Dear colleague,

The electron density of a metal film carries two signatures of its surface: a ripple of period $\lambda_F/2$ inside and an exponential tail outside. Both follow from one integral over standing waves, evaluated at its Fermi endpoint. Below I derive them for a fixed surface potential and then apply them to a model of your Pb(111) films, where the ripple beats against the layer spacing.

\section*{Premises and conventions}

The electrons are independent, at zero temperature, with free mass $m$ and two spin states. The potential energy $V(x)$ depends on the depth $x$ alone. It is piecewise continuous and satisfies
\begin{equation}
V(x)=V_0\ (x<0),\qquad V(x)\ge 0\ (0\le x\le \ell),\qquad V(x)=0\ (x>\ell).
\label{pot}
\end{equation}
The metal thus lies at large positive $x$, and $z=-x$ measures distance into the vacuum. With energies counted from the interior floor of the potential,
\begin{equation}
E_F=\frac{\hbar^2k_F^2}{2m},\qquad V_0=E_F+W,\qquad \lambda_F=\frac{2\pi}{k_F},
\end{equation}
where $W>0$ is the work function. I also write
\begin{equation}
k_0=\frac{\sqrt{2mV_0}}{\hbar},\qquad \kappa(k)=\sqrt{k_0^2-k^2},\qquad \kappa_F=\kappa(k_F)=\frac{\sqrt{2mW}}{\hbar}.
\end{equation}

\section*{The density as an integral over standing waves}

An orbital is a plane wave along the surface times a real function $\psi_k(x)$ of normal energy $\hbar^2k^2/2m$. Since $V\ge0$, no orbital has negative normal energy. Deep inside I normalise to unit amplitude,
\begin{equation}
\psi_k(x)=\sin\bigl(kx-\gamma(k)\bigr),\qquad x>\ell .
\label{asym}
\end{equation}

To count the orbitals, put a hard wall at $x=L$. The allowed $k$ obey $kL-\gamma(k)=\nu\pi$ with integer $\nu$, so for $L\to\infty$ there are $L\,dk/\pi$ of them in $dk$. The integral of $\psi_k^2$ tends to $L/2$, so each normalised orbital has density $2\psi_k^2/L$ along $x$. The product of the two factors is $(2/\pi)\psi_k^2\,dk$.

For given $k$, the occupied wave vectors along the surface fill a disc of area $\pi(k_F^2-k^2)$. Division by $(2\pi)^2$ gives $(k_F^2-k^2)/4\pi$ orbitals per unit area and spin. With the factor 2 for spin,
\begin{equation}
n(x)=\frac{1}{\pi^2}\int_0^{k_F}(k_F^2-k^2)\,\psi_k^2(x)\,dk .
\label{density}
\end{equation}
This is the Lang--Kohn form of the density.

For $x>\ell$, insert $\psi_k^2=\tfrac12[1-\cos(2kx-2\gamma)]$. The constant part gives the bulk density
\begin{equation}
n_0=\frac{1}{2\pi^2}\int_0^{k_F}(k_F^2-k^2)\,dk=\frac{k_F^3}{3\pi^2},
\end{equation}
and the rest is the ripple,
\begin{equation}
n(x)-n_0=-\frac{1}{2\pi^2}\int_0^{k_F}(k_F^2-k^2)\cos\bigl(2kx-2\gamma(k)\bigr)\,dk .
\label{ripple}
\end{equation}

\section*{Why the endpoint $k=0$ drops out}

The integral in \eqref{ripple} has two endpoints, and the weight does not vanish at $k=0$. We therefore need the behaviour of the phase there.

Let $u(x)$ be the solution that equals $e^{\kappa x}$ for $x<0$. The Schr\"odinger equation and this starting condition contain $k$ through $k^2$ alone, and they do so smoothly for $0\le k^2\le k_F^2<k_0^2$. Hence $u(\ell)$ and $u'(\ell)$ are smooth real functions of $k^2$. For $x>\ell$,
\begin{equation}
u(x)=u(\ell)\cos k(x-\ell)+\frac{u'(\ell)}{k}\sin k(x-\ell)
=\frac1k\,\mathrm{Im}\bigl[J(k)\,e^{ik(x-\ell)}\bigr],
\end{equation}
with $J(k)=u'(\ell)+ik\,u(\ell)$. Comparison with \eqref{asym} gives $u=(|J|/k)\,\psi_k$ and
\begin{equation}
P(k)\equiv e^{-2i\gamma(k)}=\frac{J(k)}{J^*(k)}\,e^{-2ik\ell}.
\label{P}
\end{equation}

The function $J$ has no zero for real $k$ in $[-k_F,k_F]$:
\begin{itemize}
\item For $k\ne0$, a zero would require $u(\ell)=u'(\ell)=0$. Then $u$ would vanish everywhere, by uniqueness of the solution.
\item For $k=0$, $u$ and $u'$ are positive at $x=0$, and $u''=(2m/\hbar^2)Vu\ge0$ as long as $u>0$. So $u'$ cannot decrease, and $J(0)=u'(\ell)>0$.
\end{itemize}

Thus $P$ is smooth on $[-k_F,k_F]$, and \eqref{P} gives $P(-k)=P^*(k)$. The cosine in \eqref{ripple} is the real part of $P(k)e^{2ikx}$, which is even in $k$; the imaginary part is odd. We may therefore extend the range:
\begin{equation}
n(x)-n_0=-\frac{1}{4\pi^2}\int_{-k_F}^{k_F}G(k)\,e^{2ikx}\,dk,\qquad G(k)=(k_F^2-k^2)P(k).
\label{sym}
\end{equation}
The point $k=0$ is now an interior point of a smooth integrand and contributes no boundary term.

\section*{The Friedel oscillation}

Integrate \eqref{sym} by parts twice. The first boundary term vanishes because $G(\pm k_F)=0$. What remains is
\begin{equation}
\int_{-k_F}^{k_F}G\,e^{2ikx}dk=\frac{1}{4x^2}\Bigl[G'(k)e^{2ikx}\Bigr]_{-k_F}^{k_F}-\frac{1}{4x^2}\int_{-k_F}^{k_F}G''\,e^{2ikx}dk .
\end{equation}
A further integration by parts shows that the last term is of order $x^{-3}$. At the endpoints the derivative must act on the vanishing factor, so
\begin{equation}
G'(k_F)=-2k_F\,P(k_F),\qquad G'(-k_F)=2k_F\,P^*(k_F).
\end{equation}
The bracket is therefore $-4k_F\cos(2k_Fx-2\gamma_F)$, with $\gamma_F=\gamma(k_F)$. Insertion in \eqref{sym} gives
\begin{equation}
n(x)-n_0=\frac{k_F}{4\pi^2x^2}\cos(2k_Fx-2\gamma_F)+O(x^{-3}),
\end{equation}
and with $k_F=3\pi^2n_0/k_F^2$,
\begin{equation}
\boxed{\,n(x)-n_0=3n_0\,\frac{\cos(2k_Fx-2\gamma_F)}{(2k_Fx)^2}+O(x^{-3})\,}
\label{friedel}
\end{equation}
The period of the cosine is $\pi/k_F=\lambda_F/2$. The surface potential enters the leading term through the single number $\gamma_F$.

\section*{What the fixed potential means}

The premise $V=0$ for $x>\ell$ affects the coefficient in \eqref{friedel}. To see this, add a weak potential $v\cos qx$ to the uniform bulk. First-order perturbation theory changes the density of a running wave $e^{ikx}$ from 1 to
\begin{equation}
1+v\cos qx\;\frac{2m}{\hbar^2}\left[\frac{1}{k^2-(k+q)^2}+\frac{1}{k^2-(k-q)^2}\right]
=1-\frac{2m}{\hbar^2}\,\frac{2v\cos qx}{q^2-4k^2}.
\end{equation}
Running waves carry the weight $(k_F^2-k^2)/4\pi^2$ on $-k_F<k<k_F$. As $q\to2k_F$ the weight cancels the denominator, and the integral gives
\begin{equation}
\delta n=-\frac{mk_F}{2\pi^2\hbar^2}\,v\cos 2k_Fx .
\end{equation}
This response is finite. A potential tail proportional to $\cos(2k_Fx+\theta)/x^2$ is locally periodic at large $x$, so to leading order it adds a density of the same order $x^{-2}$ as \eqref{friedel}.

If the electrons also feel their mean electrostatic potential, Poisson's equation $V''=-e^2(n-n_0)/\varepsilon_0$ produces just such a tail from the ripple. The factor 3 in \eqref{friedel} therefore belongs to a fixed potential of the form \eqref{pot}. With a self-consistent electrostatic tail, its response has to be added.

\section*{The decay into the vacuum}

For $z>0$ the solution $u$ equals $e^{-\kappa z}$. Since $u=(|J|/k)\psi_k$, the normalised orbital is
\begin{equation}
\psi_k=B(k)\,e^{-\kappa(k)z},\qquad B(k)=\frac{k}{|J(k)|}.
\end{equation}
Put this in \eqref{density} and change the variable from $k$ to $\kappa$. From $k^2+\kappa^2=k_0^2$ follow $k\,dk=-\kappa\,d\kappa$ and $k_F^2-k^2=\kappa^2-\kappa_F^2$, so
\begin{equation}
n=\frac{1}{\pi^2}\int_{\kappa_F}^{k_0}(\kappa^2-\kappa_F^2)\,B^2\,\frac{\kappa}{k}\,e^{-2\kappa z}\,d\kappa .
\end{equation}
The factor $B^2/k=k/|J|^2$ is bounded, and it is smooth near $\kappa_F$. For large $z$ the exponential selects the lower endpoint, which is again the Fermi level. Set $\kappa=\kappa_F+s$. To leading order $\kappa^2-\kappa_F^2=2\kappa_Fs$, and the other factors take their values at $k_F$. Watson's lemma then permits the upper limit to be moved to infinity, and
\begin{equation}
\int_0^\infty s\,e^{-2sz}\,ds=\frac{1}{4z^2}.
\end{equation}
The result is
\begin{equation}
\boxed{\,n\simeq\frac{B^2(k_F)\,\kappa_F^2}{2\pi^2k_F}\,\frac{e^{-2\kappa_Fz}}{z^2},\qquad \kappa_F=\frac{\sqrt{2mW}}{\hbar}\,}
\label{vac}
\end{equation}
In Hartree atomic units the exponential reads $\exp(-2\sqrt{2W}\,z)$. The exponent comes from the orbitals with all their kinetic energy in the normal direction. The factor $z^{-2}$ arises because the number of occupied orbitals vanishes linearly at that endpoint. The premise used is a potential that is constant for all $z>0$.

\section*{Illustration: a model Pb(111) film}

\textbf{Parameters.} Take a sharp step, $\ell=0$. Then $u(0)=1$ and $u'(0)=\kappa$, so $J=\kappa+ik$ and
\begin{equation}
\gamma(k)=-\arctan\frac{k}{\kappa},\qquad B(k)=\frac{k}{k_0}.
\end{equation}
For the film I assume a Fermi wavelength of 0.40 nm and a layer spacing $d$ of 0.285 nm. For $W$ I use the compiled value for polycrystalline Pb, 4.25 eV (listed by Tran, 2019), as the work function of the model face. All results below are the model's. They give $k_F=$ 15.7 nm$^{-1}$, $E_F=$ 9.40 eV, $n_0=$ 131 nm$^{-3}$ and $\gamma_F=$ −0.979 rad.

\textbf{Outside.} The length $1/(2\kappa_F)$ is 0.0473 nm. At $z=$ 1 nm, equation \eqref{vac} gives $n/n_0=$ 1.27 × 10⁻¹², and the full integral \eqref{density} gives 1.38 × 10⁻¹².

\textbf{Inside.} Let the film have $N$ layers between steps a distance $Nd$ apart, with layer $j$ assumed at $x_j=(j-\tfrac12)d$. For the ripple near one face, let the other face recede to infinity. Two layer spacings contain $2d/(\lambda_F/2)=$ 2.85 ripple periods, a little less than 3. Define the mismatch $\delta=3\pi-2k_Fd$. Then the cosine in \eqref{friedel}, taken on the layers, is
\begin{equation}
C_j=\cos(2k_Fx_j-2\gamma_F)=(-1)^j\sin\bigl[\delta(j-\tfrac12)+2\gamma_F\bigr].
\end{equation}
The layers alternate in sign under a slow envelope. The envelope changes sign every
\begin{equation}
\frac{\pi}{\delta}=\frac{1}{3-4d/\lambda_F}
\end{equation}
layers, which is 6.67 layers here. The table compares $C_j$ with $S_j=(2k_Fx_j)^2(n-n_0)/(3n_0)$ from the full integral \eqref{ripple}.

\begin{center}
\begin{tabular}{ccc}
layer $j$ & $C_j$ & $S_j$\\ \hline
4 & -0.30 & -0.27\\
5 & -0.16 & -0.13\\
6 & 0.59 & 0.52\\
7 & -0.89 & -0.81\\
8 & 1.00 & 0.92\\
9 & -0.89 & -0.83\\
10 & 0.58 & 0.55\\
11 & -0.15 & -0.15\\
12 & -0.31 & -0.29
\end{tabular}
\end{center}

The largest difference between the columns is 0.089. In both columns the sign alternates from layer to layer, except between layers 4 and 5 and between layers 11 and 12. At these two places the bilayer pattern slips and even and odd layers exchange roles.

The slips follow from the slow envelope $\pm\sin[\delta(j-\tfrac12)+2\gamma_F]$ of $C_j$, with the upper sign for even and the lower for odd layers. The figure shows both branches as continuous curves, together with the values $S_j$ from the full integral, for $\lambda_F=$ 0.40 nm, $d=$ 0.285 nm and $W=$ 4.25 eV. The points switch from one branch to the other at each layer and stay close to the curves; the pattern slips where the branches cross at zero, 6.67 layers apart.

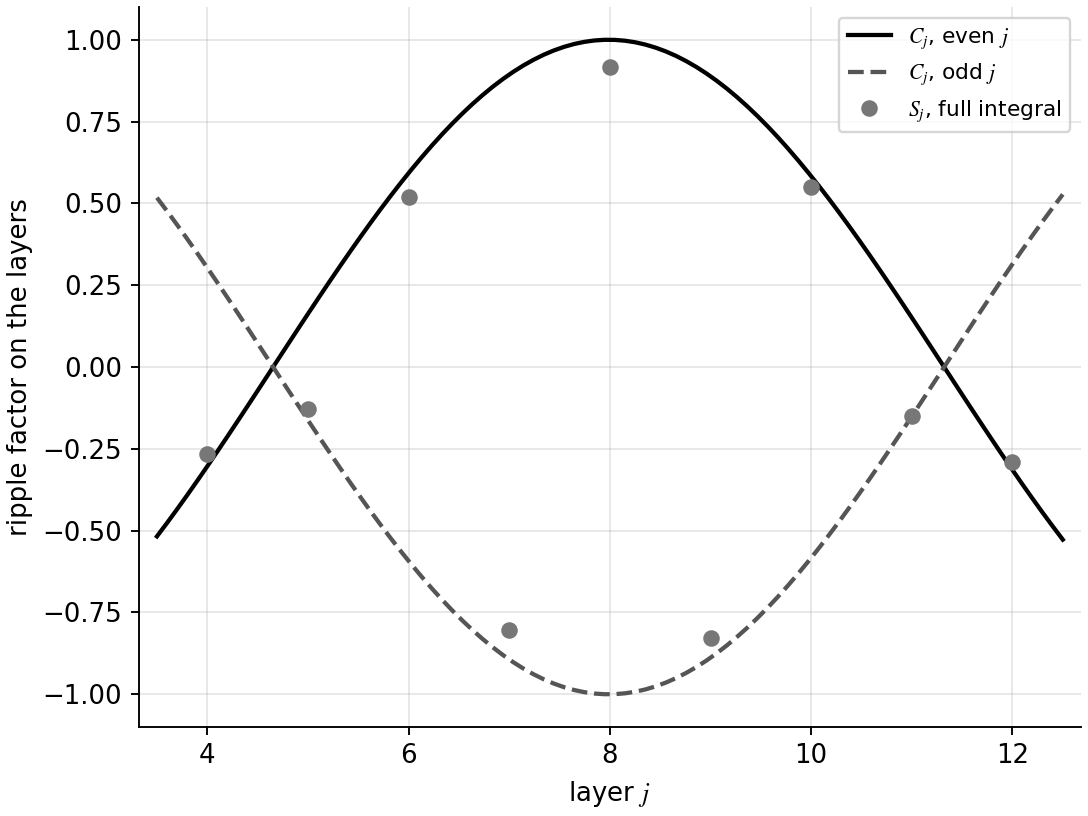

\textbf{Thickness.} The same mismatch governs the filling of a finite film. A standing wave must match both faces, $\sin(kx-\gamma)=\pm\sin(k(Nd-x)-\gamma)$, which requires $kNd-2\gamma(k)=\nu\pi$ with $\nu=1,2,\dots$ The left side increases with $k$. With $k_F$ held fixed by a reservoir, the number of occupied subbands is therefore the integer part of
\begin{equation}
\frac{k_FNd-2\gamma_F}{\pi}.
\end{equation}
Each added bilayer raises this expression by $4d/\lambda_F=$ 2.85, so it fills either 3 or 2 new subbands. For the long-run mean to come out right, the smaller number must occur on average once in 6.67 bilayers.